\section*{Overetch time forced by mixed via diameters}

\subsection*{Problem}

A silicon wafer thinned to $H=20\,\mu\mathrm{m}$ lies on a buried etch stop. Cylindrical vias of diameters $d_1=2\,\mu\mathrm{m}$ and $d_2=3\,\mu\mathrm{m}$ are etched from the free face in one plasma step. Treat the etch as a model system with these premises.

\begin{enumerate}
\item The etch is neutral-limited: its rate is proportional to the net flux of one neutral species into the via floor. An open surface etches at an assumed rate $R_0=0.05\,\mu\mathrm{m/s}$.
\item A neutral striking silicon on the floor or the open surface reacts with an assumed probability $S=0.2$. The sidewalls re-emit neutrals diffusely and consume none.
\item The vias keep their diameters and flat floors, and the mask has zero thickness.
\item Neutrals do not collide with each other. At every etch depth their transport is modelled as steady Knudsen diffusion with the long-tube coefficient $D=\bar v d/3$, where $\bar v$ is the mean thermal speed and $d$ the diameter. At density $n$ and net downward flux $J$, the downward and upward fluxes are taken as $n\bar v/4+J/2$ and $n\bar v/4-J/2$.
\item The plasma delivers the same constant flux $\Gamma_0$ to each via mouth and to the open surface.
\item Once exposed, the stop erodes at an assumed constant rate $r=0.4\,\mathrm{nm/s}$.
\end{enumerate}

Find (a) the time at which each via reaches the stop, (b) the minimum overetch of the wide via and the stop thickness it consumes, (c) the silicon left in the narrow via when the wide one arrives, and (d) the minimum overetch for a wafer half as thick.

\subsection*{Solution}

Answer each prediction before reading on.

\paragraph{Step 1: the rate at depth $z$.}
\emph{Predict: does the rate depend on depth and diameter separately, or on their ratio?}

The walls consume nothing, so $J$ is constant along the via. With densities $n_0$ at the mouth and $n_b$ at the floor, Fick's law gives
\begin{equation}
J=\frac{\bar v d}{3}\,\frac{n_0-n_b}{z}.
\label{eq:fick}
\end{equation}
The downward flux is $\Gamma_0=n_0\bar v/4+J/2$ at the mouth and $\Gamma_b=n_b\bar v/4+J/2$ at the floor. Subtracting and using Eq.~\eqref{eq:fick},
\begin{equation}
\Gamma_0-\Gamma_b=\frac{\bar v}{4}(n_0-n_b)=\frac{3z}{4d}\,J.
\end{equation}
The floor consumes $J=S\Gamma_b$. Eliminating $\Gamma_b$ gives $J=S\Gamma_0/[1+3Sz/(4d)]$. The open surface consumes $S\Gamma_0$ and etches at $R_0$, so
\begin{equation}
R(z)=\frac{R_0}{1+3Sz/(4d)}.
\label{eq:rate}
\end{equation}
The geometry enters through the aspect ratio $z/d$. At $z=H$ the rate has fallen to $0.0200\,\mu\mathrm{m/s}$ in the narrow via and $0.0250\,\mu\mathrm{m/s}$ in the wide one.

\paragraph{Step 2: the arrival times.}
\emph{Predict: which powers of $H$ appear in the time to reach the stop?}

A slice $\mathrm{d}z$ takes the time $\mathrm{d}z/R(z)$. Since $1/R$ is linear in $z$, the integral has a linear and a quadratic term:
\begin{equation}
t(d)=\int_0^H\frac{\mathrm{d}z}{R(z)}=\frac{H}{R_0}+\frac{3SH^2}{8R_0d}.
\label{eq:time}
\end{equation}
With $t_1=t(d_1)$ and $t_2=t(d_2)$, the answer to (a) is
\begin{equation}
\begin{aligned}
t_1&=400\,\mathrm{s}+300\,\mathrm{s}=700\,\mathrm{s},\\
t_2&=400\,\mathrm{s}+200\,\mathrm{s}=600\,\mathrm{s}.
\end{aligned}
\end{equation}

\paragraph{Step 3: the overetch.}
\emph{Predict: which via decides when the plasma may be switched off, and which term of Eq.~\eqref{eq:time} drops out of the waiting time?}

Both vias must open, so the etch lasts at least $t_1$. The stop under the wide via is exposed from $t_2$ onward, so its minimum overetch is $\Delta t=t_1-t_2$. The common term $H/R_0$ cancels:
\begin{equation}
\boxed{\Delta t=\frac{3SH^2}{8R_0}\left(\frac{1}{d_1}-\frac{1}{d_2}\right)}
\label{eq:over}
\end{equation}
This result holds under premises 1 to 5. Inserting the data,
\begin{equation}
\Delta t=\frac{3\times 0.2\times(20\,\mu\mathrm{m})^2}{8\times 0.05\,\mu\mathrm{m/s}}
\left(\frac{1}{2\,\mu\mathrm{m}}-\frac{1}{3\,\mu\mathrm{m}}\right)
=100\,\mathrm{s}.
\end{equation}
The prefactor has the unit $\mu\mathrm{m}\cdot\mathrm{s}$ and the bracket $\mu\mathrm{m}^{-1}$, which leaves seconds. The overetch is $16.7\,\%$ of the wide via's arrival time. By premise 6 it consumes
\begin{equation}
r\,\Delta t=0.4\,\mathrm{nm/s}\times 100\,\mathrm{s}=40\,\mathrm{nm}
\end{equation}
of the stop. The model's stop must be thicker than this to survive, which completes (b).

\paragraph{Step 4: the silicon still to be removed.}
\emph{Predict: does the remaining thickness divided by $R_0$ give $\Delta t$?}

At time $t_2$ the narrow via has a depth $z_*$. Equation~\eqref{eq:time}, with $z_*$ in place of $H$, gives $z_*+3Sz_*^2/(8d_1)=R_0t_2$. The positive root is
\begin{equation}
z_*=\frac{4d_1}{3S}\left(\sqrt{1+\frac{3SR_0t_2}{2d_1}}-1\right)=17.94\,\mu\mathrm{m}.
\end{equation}
The answer to (c) is $H-z_*=2.06\,\mu\mathrm{m}$. Dividing by $R_0$ gives $41.3\,\mathrm{s}$, less than half of $\Delta t$, because this last layer etches at the reduced rate of Eq.~\eqref{eq:rate}. That rate falls from $0.0213\,\mu\mathrm{m/s}$ at $z_*$ to $0.0200\,\mu\mathrm{m/s}$ at $H$. The layer therefore takes between $96.8\,\mathrm{s}$ and $103\,\mathrm{s}$, and $\Delta t$ lies in this interval.

The narrow via ($d_1=2\,\mu\mathrm{m}$) lags behind the wide one ($d_2=3\,\mu\mathrm{m}$), and both lag behind the open surface, in the plot of depth against time from Eq.~\eqref{eq:time} with $S=0.2$ and $R_0=0.05\,\mu\mathrm{m/s}$. All three curves start with the slope $R_0$ and level off at the stop, $H=20\,\mu\mathrm{m}$, but the vias slow down as they deepen. When the wide via arrives at $t_2$, the narrow one has only reached $z_*$ and needs until $t_1$ to finish; the gap between the two marked times is the overetch $\Delta t=100\,\mathrm{s}$.

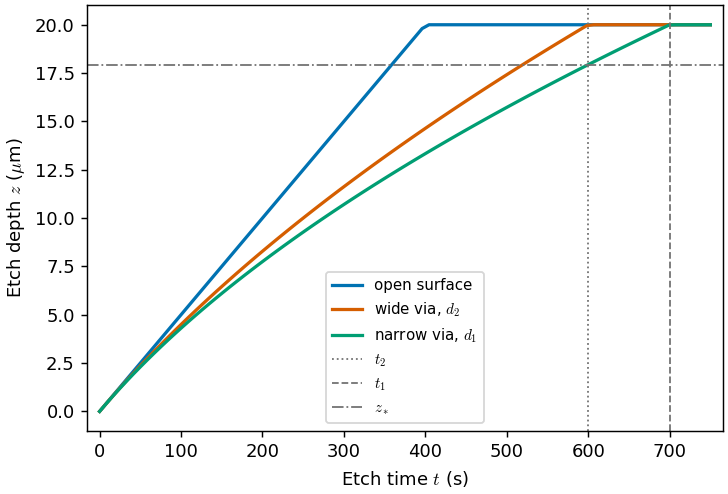

\paragraph{Step 5: a thinner wafer.}
\emph{Predict: does halving $H$ halve the overetch?}

Equation~\eqref{eq:over} is quadratic in $H$, so halving the thickness divides the overetch by four. For (d), a wafer of $10\,\mu\mathrm{m}$ needs a minimum overetch of $25\,\mathrm{s}$, during which the model's stop loses $10\,\mathrm{nm}$ under the wide via.